Recombination current of a GaN p-n diode in the ideality-two regime

Problem

A forward-biased p-n junction contains midgap recombination centres with equal electron and hole lifetimes τ. At the plane where n = p the electric field has magnitude E_0. Show that for qV ≫ 2kT the current density due to recombination in the depletion layer is

J = π kT n_i exp[qV/(2kT)] / (2τE_0).   (1)

(a) Derive (1) by integrating the steady-state recombination rate over position.
(b) Derive it again by counting the capture cycles of individual centres.
(c) State what each route assumes.
(d) Evaluate it for a model GaN diode on bulk GaN with τ = 5 ns at T = 450 K and V = 2.0 V.

Conventions and common premises

Here q is the elementary charge, k is Boltzmann's constant, n and p are the electron and hole densities, and n_i is the intrinsic density. The coordinate x runs from the p side to the n side, and forward current is positive along x. The origins of x and of the electrostatic potential ψ lie at the plane n = p, where the common density is called n_0. The potential rises with x.

P1. The junction is planar, isothermal and in a steady state, and the carriers obey Boltzmann statistics.

P2. The centres are independent and have a uniform density N_t. Each is either empty or filled with one electron, with degeneracy factor 1. The capture coefficient c is the same for electrons and holes, so that τ = 1/(cN_t). "Midgap" means that the level coincides with the intrinsic energy level E_i.

P3. The whole bias V > 0 falls across the depletion layer, and the majority densities at its edges keep their equilibrium values.

P4. The plane n = p lies inside the depletion layer. In summing the recombination, the potential is replaced by its tangent ψ = E_0 x, continued to x = ±∞.

Define the reduced potential u and the length ℓ by

u = qψ/(kT),   ℓ = kT/(qE_0).

Under P4, u = x/ℓ.

(a) Route A: integration of the steady-state rate

Step 1. Rate at one point. Let f be the filled fraction of the centres. In equilibrium, Fermi statistics gives f/(1 − f) = n/n_i for a level at E_i. Detailed balance then fixes the emission rate per centre at cn_i, for electrons and for holes. The net capture rates per unit volume are

R_n = [n(1 − f) − n_i f]/τ,
R_p = [pf − n_i(1 − f)]/τ.

In the steady state R_n = R_p = R, which gives f = (n + n_i)/(n + p + 2n_i). Substitution yields the Shockley-Read-Hall rate

R = (np − n_i²) / [τ(n + p + 2n_i)].   (2)

Step 2. Carrier densities. Take the quasi-Fermi levels F_n and F_p to be flat across the depletion layer, with F_n − F_p = qV. By P1,

n = n_i exp[(F_n − E_i)/(kT)],   p = n_i exp[(E_i − F_p)/(kT)].

The product is np = n_i² exp[qV/(kT)]. Since E_i(x) = E_i(0) − qψ and n = p at ψ = 0,

n = n_0 exp(u),   p = n_0 exp(−u),   n_0 = n_i exp[qV/(2kT)].

Put b = n_i/n_0 = exp[−qV/(2kT)], so that 0 < b < 1. Equation (2) becomes

R = [n_0/(2τ)] (1 − b²)/(cosh u + b).   (3)

The rate is largest at u = 0, where n = p.

Step 3. Current. The steady-state continuity equation for the electron current density is dJ_n/dx = qR. The current supplied to recombination in the layer is therefore q∫R dx. With dx = ℓ du from P4,

J = [qℓn_0/(2τ)] (1 − b²) I(b),

where I(b) = ∫ du/(cosh u + b), taken from −∞ to ∞.

Step 4. The integral. Substitute w = exp(u), which runs from 0 to ∞, and complete the square:

I(b) = ∫ 2 dw/(w² + 2bw + 1) = ∫ 2 dw/[(w + b)² + 1 − b²]
= [2/√(1 − b²)] [π/2 − arctan(b/√(1 − b²))]
= 2 arccos(b)/√(1 − b²).

Hence

J = [πqℓn_0/(2τ)] G(b),   G(b) = (2/π) √(1 − b²) arccos b.   (4)

Step 5. Forward limit. For qV ≫ 2kT we have b ≪ 1, and G = 1 − 2b/π + O(b²) tends to 1. Inserting qℓ = kT/E_0 and the value of n_0 gives

J = π kT n_i exp[qV/(2kT)] / (2τE_0),

which is (1). It equals q times the peak rate n_0/(2τ) times an effective thickness πℓ.

(b) Route B: counting capture cycles

This route finds how often a single centre completes a cycle, sorts the centres by that frequency, and adds the frequencies. It uses neither the rate (2) nor quasi-Fermi levels.

Step 1. Supply of carriers. Take drift and diffusion to balance for each carrier. For electrons, with mobility μ and diffusion coefficient D, this means D dn/dx = μn dψ/dx. The Einstein relation D = μkT/q, valid under P1, makes n proportional to exp[qψ/(kT)]. The same balance makes p proportional to exp[−qψ/(kT)].

Let n_N and p_P be the majority densities at the two edges of the layer, and V_bi the built-in voltage. By P3 the potential difference between the edges is V_bi − V, so throughout the layer

np = n_N p_P exp[−q(V_bi − V)/(kT)].

At V = 0 this product must equal n_i². It follows that np = n_i² exp[qV/(kT)], and that the density at the plane n = p is n_0 = n_i exp[qV/(2kT)].

Step 2. One centre. Assume that a captured carrier is not emitted again. An empty centre captures an electron with probability cn per unit time. It is still empty after a time t with probability exp(−cnt), so its mean wait is t_n = 1/(cn). Once filled, it waits a mean time t_p = 1/(cp) for a hole and is then empty again.

Each cycle removes one electron-hole pair, and replacing the pair passes a charge q through the external circuit. Successive cycles are independent and have the same finite mean duration. By the renewal theorem, the long-run number of cycles per unit time is

ν = 1/(t_n + t_p).

Step 3. The fastest centres. By Step 1 the product of the two waits is the same for every centre:

t_n t_p = t_0²,   t_0 = 1/(cn_0).

A sum of two positive numbers with a fixed product is least when they are equal. The highest frequency is therefore

ν_0 = 1/(2t_0) = cn_0/2.

Step 4. Number of centres faster than a given frequency. Write ν = yν_0 with 0 < y < 1. The two waits of a centre with this frequency have the sum 2t_0/y and the product t_0². They are thus the roots of t² − (2t_0/y)t + t_0² = 0:

t_± = t_0 [1 ± √(1 − y²)]/y.

A centre is faster than yν_0 when its t_n lies between t_− and t_+. By Step 1 and P4, ln t_n falls by 1 over each distance ℓ. These centres therefore occupy a slab of thickness ℓ ln(t_+/t_−), and their number per unit area is

M(y) = N_t ℓ ln[(1 + √(1 − y²))/(1 − √(1 − y²))].   (5)

Differentiation gives the number per unit area between y and y + dy:

−(dM/dy) dy = 2N_t ℓ dy/[y√(1 − y²)].

Step 5. Sum of the frequencies. Each of these centres carries a mean current qyν_0. The factor y cancels, and with y running from 0 to 1,

J = 2qN_t ℓν_0 ∫ dy/√(1 − y²) = 2qN_t ℓν_0 arcsin 1 = πqN_t ℓν_0.   (6)

Finally, N_t ν_0 = cN_t n_0/2 = n_0/(2τ) and qℓ = kT/E_0, so

J = π kT n_i exp[qV/(2kT)] / (2τE_0),

in agreement with route A. The 2 in the exponent comes from Step 3: the bias fixes the product of the two waits, and the highest frequency varies as the inverse square root of that product.

(c) What each route assumes

Both routes use P1 to P4. They differ in their premises about the centres and in the form of their premise about transport.

Route A assumes a steady mean occupancy, with emission fixed by detailed balance, and flat quasi-Fermi levels. It keeps emission until the last step, so (4) holds under these premises for small forward bias too, and it vanishes as V → 0. The condition qV ≫ 2kT enters when G is replaced by 1.

Route B assumes captures without memory, no emission, and a balance of drift and diffusion. If emission is allowed, a filled centre loses its electron before capturing a hole with probability n_i/(n_i + p), which is b/(1 + b) at x = 0. Route B sets this probability to zero from the start. It thus builds in the limit b → 0 and does not yield the factor G.

The two transport premises are equivalent, because the sum of the drift and diffusion currents is J_n = μn dF_n/dx. Their consistency with a finite current can be checked. For b → 0, integrating (3) from −∞ up to x gives

J_n(x) = (qℓn_0/τ) arctan[exp(u)] ≤ qℓn/τ,

since arctan w ≤ w. Hence dF_n/dx ≤ qℓ/(μτ). Over a distance ℓ the level F_n changes by at most δ·kT, where

δ = ℓ²/(Dτ).   (7)

The same δ bounds the ratio of J_n to the drift current qμnE_0, and the argument for holes is symmetric. Both routes therefore take δ ≪ 1 for each carrier.

P4 has two parts: a uniform field and infinite limits. The part of ∫du/cosh u beyond u = U is 2 arctan[exp(−U)]. In a uniform field, a depletion edge at |u| = U thus removes a fraction of (1) smaller than (2/π) exp(−U). The effect of a varying field is computed in (d).

(d) The model GaN diode

Parameters. The compiled values for GaN at 300 K are the band gap E_g = 3.44 eV (Wing 2021) and the static dielectric constant along the c axis, ε_r = 10.4 (Ioffe Institute). The model assumes that both keep these values at 450 K. The permittivity ε is ε_r times that of vacuum.

The model is an abrupt homojunction normal to the c axis, treated in the depletion approximation. Its space charge is that of fully ionised dopants, with no contribution from the centres or from polarisation. The assumed parameters are:

acceptor density N_A = 1.0 × 10¹⁸ cm⁻³,
donor density N_D = 2.0 × 10¹⁶ cm⁻³,
density-of-states masses m_C = 0.2 and m_V = 1.5 free-electron masses,
mobility μ = 10 cm²/(V s) for both carriers.

The numbers that follow belong to this model.

Densities. The effective densities of states are N_C = 2[m_C kT/(2πħ²)]^(3/2) and the same expression with m_V for N_V. With kT = 38.8 meV,

n_i = √(N_C N_V) exp[−E_g/(2kT)] = 1.02 cm⁻³,
n_0 = n_i exp[qV/(2kT)] = 1.61 × 10¹¹ cm⁻³.

Depletion layer. Poisson's equation gives a triangular field profile with peak E_max and total width W:

V_bi = (kT/q) ln(N_A N_D/n_i²) = 3.06 V,
E_max = √[2q(V_bi − V)N_A N_D/(ε(N_A + N_D))] = 85.1 kV/cm,
W = 2(V_bi − V)/E_max = 249 nm.

The part on the n side has width W_n = εE_max/(qN_D) = 245 nm.

Field at n = p. At a distance s inside the layer from its n-side edge, the field has magnitude qN_D s/ε and

n = N_D exp[−q²N_D s²/(2εkT)].

Put L = ln(N_D/n_0) = 11.7. Then n = n_0 at s_0 = √[2εkTL/(q²N_D)] = 162 nm. This is less than W_n, so the plane lies on the n side, and

E_0 = √(2N_D kTL/ε) = 56.3 kV/cm.   (8)

The field that enters (1) is thus 0.66 times the peak field.

Current. The length ℓ is 6.89 nm and the effective thickness πℓ is 21.7 nm. Equation (1) gives

J = 5.60 × 10⁻⁶ A/cm².

Assigning the peak rate to the whole width W would overstate this by the factor W/(πℓ) = 11.5.

Checks of the premises. The emission correction is 2b/π = 4.0 × 10⁻¹², and (7) gives δ = 2.5 × 10⁻⁴. Both are much less than 1.

To test P4, use the parabolic potential of the depletion approximation in place of its tangent. On the n side, u = L − q²N_D s²/(2εkT). On the p side, u = −ln(N_A/n_0) + q²N_A s²/(2εkT), with s now measured from the p-side edge. Numerical integration of qR from (3) between the two edges gives 5.64 × 10⁻⁶ A/cm², which exceeds (1) by 0.73 percent.

The plot below shows the rate (3), divided by n_0/(2τ), for the tangent and for the parabolic potential at T = 450 K and V = 2.0 V. The recombination is concentrated around the plane n = p, and the vertical lines enclose the effective thickness πℓ = 21.7 nm, a small part of the 249 nm depletion layer. The curvature of the potential raises the rate for x > 0 and lowers it for x < 0, so the two changes nearly cancel in the current.

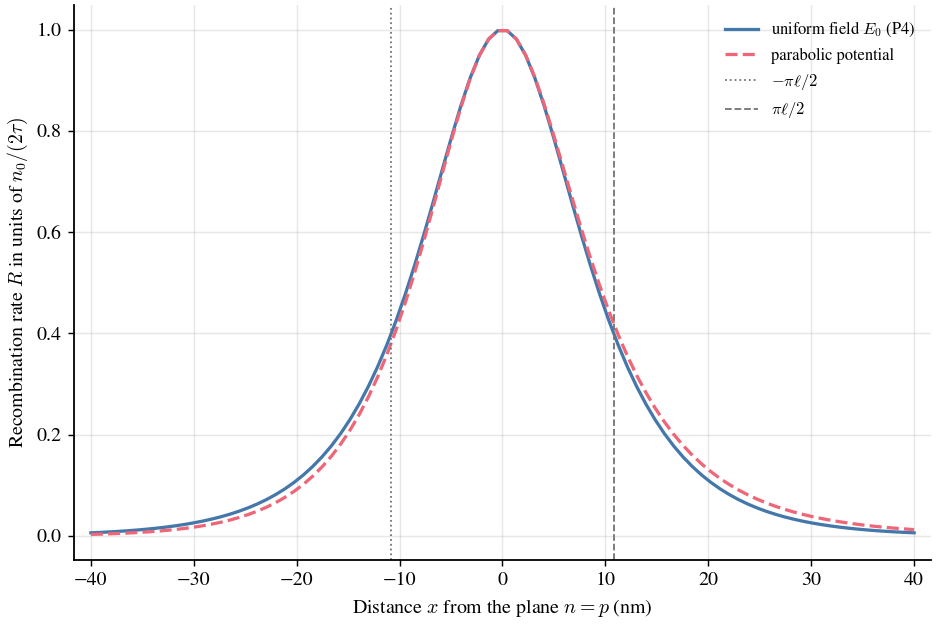

Ideality factor. Define η by 1/η = (kT/q) d(ln J)/dV. At fixed E_0, equation (1) gives η = 2. In the model diode, E_0 is proportional to √L by (8), and dL/dV = −q/(2kT). Therefore

1/η = 1/2 + 1/(4L),   η = 4L/(2L + 1) = 1.92.

The ideality factor lies below 2 because the field at the plane n = p falls as the bias rises, which widens the recombining slab. It tends to 2 for L ≫ 1.